\section*{Question}

I am working on a nitrogen glow in a process chamber, with an electron density $n$ of 10¹⁶ m$^{-3}$ and an electron temperature $k_BT$ of 2 eV. My notes say that the number of electrons in a Debye sphere is $N_D=(3\Gamma)^{-3/2}$, that the Debye--H\"uckel correlation energy density is $-k_BT\kappa^3/(8\pi)$, and that the pressure is lowered by $k_BT\kappa^3/(24\pi)$. What is the smallest model I can solve by hand that shows where these come from, and how does it compare with the full formulas?

\section*{Answer}

One density wave is enough. It has a single real coordinate with a Gaussian weight, and its energy, free energy and pressure follow in closed form. Adding up all waves then gives the energy and pressure formulas in your notes; the one for $N_D$ follows from the definitions of the lengths and of $\Gamma$.

\subsection*{Premises and lengths}

I use SI units. The electrons are classical point charges $-e$ in equilibrium at temperature $T$. In this model the ions form a smooth neutralizing background, which is compressed together with the electrons, and the neutral molecules are left out. Until the ions are made mobile in the last section, all pressures are therefore those of the model's electrons and background. Define
\begin{equation}
\kappa^2=\frac{1}{\lambda_D^2}=\frac{ne^2}{\varepsilon_0k_BT},\qquad
\frac{4\pi}{3}na^3=1,\qquad
\Gamma=\frac{e^2}{4\pi\varepsilon_0ak_BT}.
\end{equation}
Inserting $n=3/(4\pi a^3)$ into $\kappa^2$ gives $\kappa^2a^2=3\Gamma$, so that
\begin{equation}
N_D=\frac{4\pi}{3}n\lambda_D^3=\left(\frac{\lambda_D}{a}\right)^3=(3\Gamma)^{-3/2}.
\end{equation}
For your glow, $\lambda_D$ is 0.105 mm, $a$ is 2880 nm, $\Gamma$ is 2.50 × 10⁻⁴ and $N_D$ is 4.87 × 10⁴.

\subsection*{From the Coulomb energy to one coordinate}

Put $N=nV$ electrons in a periodic cube of volume $V$. For each allowed wavevector $\mathbf k\neq0$ let $\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$. The Coulomb energy, summed over distinct pairs of electrons, is
\begin{equation}
U=\sum_{\mathbf k\neq0}\frac{e^2}{2\varepsilon_0Vk^2}\left(|\rho_{\mathbf k}|^2-N\right).
\end{equation}
The background cancels the term $\mathbf k=0$, and the $-N$ removes the self-energy.

Write $\rho_{\mathbf k}=\sqrt N\,(x+iy)$. If the positions are independent and uniform, $\langle x^2\rangle=\langle y^2\rangle=1/2$, because the mean of a squared cosine or sine is $1/2$. By the central limit theorem, $x$ and $y$ become independent Gaussian variables as $N\to\infty$, each with weight $e^{-x^2}/\sqrt\pi$.

The vectors $\mathbf k$ and $-\mathbf k$ share the same $x^2$ and $y^2$. Together they contribute two coordinates, hence one coordinate per wavevector, with energy
\begin{equation}
w(x)=k_BT\,s\left(x^2-\tfrac12\right),\qquad s=\frac{\kappa^2}{k^2}.
\end{equation}
This is the smallest model: one variable $x$, one parameter $s$.

\subsection*{Solving it}

The partition function, relative to uncorrelated electrons, is a Gaussian integral:
\begin{equation}
Z=\int_{-\infty}^{\infty}\frac{dx}{\sqrt\pi}\,e^{-x^2-s(x^2-1/2)}=\frac{e^{s/2}}{\sqrt{1+s}}.
\end{equation}
The mean square falls from $1/2$ to $\langle x^2\rangle=1/[2(1+s)]$, since repulsion suppresses the density wave. The mean energy and the free energy $-k_BT\ln Z$ are
\begin{equation}
u_1=-\frac{k_BT}{2}\,\frac{s^2}{1+s},\qquad
f_1=\frac{k_BT}{2}\left[\ln(1+s)-s\right].
\end{equation}

For the pressure, change $V$ at fixed $N$ and $T$. The wave keeps its number of periods in the box, so $k^2\propto V^{-2/3}$, while $\kappa^2\propto V^{-1}$. Thus $s\propto V^{-1/3}$, and
\begin{equation}
p_1=-\frac{\partial f_1}{\partial V}=\frac{s}{3V}\frac{df_1}{ds}
=-\frac{k_BT}{6V}\,\frac{s^2}{1+s}=\frac{u_1}{3V}.
\end{equation}
The factor 3 between $8\pi$ and $24\pi$ is already present in a single wave.

\subsection*{Adding all waves}

Now take every wave to be an independent Gaussian coordinate of this kind. This is the premise that leads to the Debye--H\"uckel result. For $V\to\infty$ at fixed $n$ the sum over wavevectors becomes $V/(2\pi^2)\int k^2\,dk$, and the correlation energy density is
\begin{equation}
u=-\frac{k_BT\kappa^4}{4\pi^2}\int_0^\infty\frac{dk}{k^2+\kappa^2}
=-\frac{k_BT\kappa^3}{8\pi}.
\end{equation}
Each wave obeys $p_1V=u_1/3$, so the sum does too. Adding the ideal-gas term gives
\begin{equation}
P=nk_BT-\frac{k_BT\kappa^3}{24\pi}.
\end{equation}

The free energy provides a second route. Summing $f_1$ in the same way gives the density $-k_BT\kappa^3/(12\pi)$. Multiplied by $V$, it varies as $V^{-1/2}$, and its negative volume derivative is again $-k_BT\kappa^3/(24\pi)$.

\subsection*{One wave against the full result}

A fair comparison uses the volume of one Debye sphere, $V_D=4\pi\lambda_D^3/3$. The full formula gives $uV_D=-k_BT/6$. One wave with $k=\kappa$, that is $s=1$, has $u_1=-k_BT/4$. A single wave has the energy of the whole sphere if $s^2/(1+s)=1/3$, whose positive root is
\begin{equation}
s_*=\frac{1+\sqrt{13}}{6}.
\end{equation}
This corresponds to $k/\kappa$ equal to 1.14. In units of $k_BT$ the three cases are:

\begin{center}
\begin{tabular}{lccc}
 & energy & pressure part $\times$ volume & free energy\\
\hline
one wave, $s=1$ & −0.250 & −0.0833 & −0.153\\
one wave, $s=s_*$ & −0.167 & −0.0556 & −0.0990\\
all waves, volume $V_D$ & −0.167 & −0.0556 & −0.111
\end{tabular}
\end{center}

The matched wave reproduces the energy and the pressure term together, because both cases obey the same one-third rule. Its free energy lies above that of the full sum. For all waves the ratio of free energy to energy is $2/3$, whereas for one wave it depends on $s$.

Matching one wave to the whole Debye sphere means finding where its energy $u_1$ meets the full value $uV_D$; the figure shows $u_1$ and $f_1$ against $s$, in units of $k_BT$, with the sums over all waves in the volume $V_D$ as horizontal lines. The energies meet at $s_*$, equal to 0.768, where the free energy of the single wave is still above its full value. It reaches that value only at a somewhat larger $s$, so no single wave matches both.

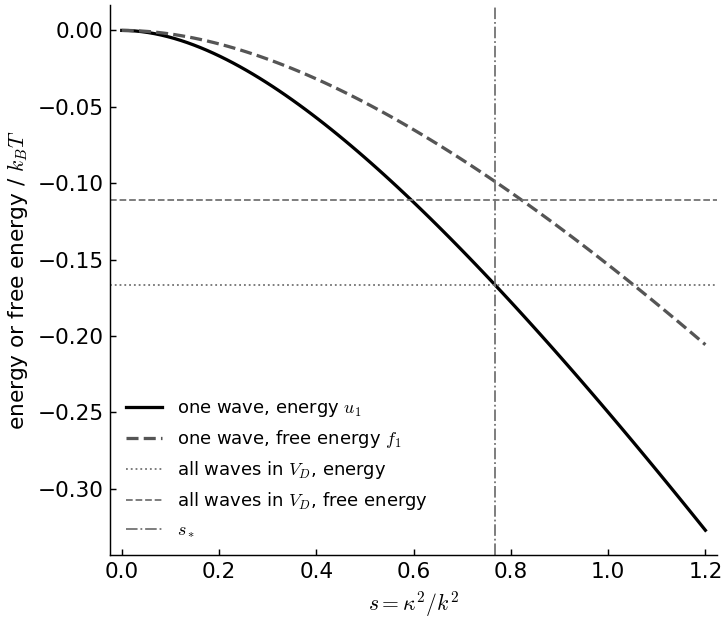

At your temperature, the wave with $k=\kappa$ has a wavelength $2\pi\lambda_D$ of 0.661 mm and a correlation energy of −0.500 eV.

\subsection*{Numbers for the glow}

Since $\kappa^3/n=4\pi/(3N_D)$, the general formulas become
\begin{equation}
\frac{u}{n}=-\frac{k_BT}{6N_D},\qquad
\frac{P}{nk_BT}=1-\frac{1}{18N_D}.
\end{equation}
The correlation energy per electron is −0.00685 meV. The ideal electron pressure is 0.00320 Pa and its correlation correction is −3.66 × 10⁻⁹ Pa, a relative change of −1.14 × 10⁻⁶.

\subsection*{If the ions move too}

For several mobile species with charges $q_s$, densities $n_s$, overall neutrality and a common $T$, replace $\rho_{\mathbf k}$ by the charge sum $\sum_jq_je^{-i\mathbf k\cdot\mathbf r_j}$. For independent positions its mean square is $V\sum_sn_sq_s^2$. Dividing by the root of this value leads to the same $w(x)$, now with
\begin{equation}
\kappa^2=\frac{\sum_sn_sq_s^2}{\varepsilon_0k_BT},\qquad
P=\sum_sn_sk_BT-\frac{k_BT\kappa^3}{24\pi}.
\end{equation}
The energy density is still $-k_BT\kappa^3/(8\pi)$, but $N_D$ needs care. With electrons and singly charged ions, both of density $n$ and at the same $T$, $\kappa^2$ doubles. The correlation energy density then grows by a factor $2\sqrt2$, and the number of electrons in the smaller Debye sphere is $(6\Gamma)^{-3/2}$. The form $(3\Gamma)^{-3/2}$ belongs to one screening species.

The common temperature enters through the single Boltzmann factor in $Z$. If ions and electrons have different temperatures, this derivation does not cover the two-species formula. The numbers above avoid that case by treating the ions as a smooth background.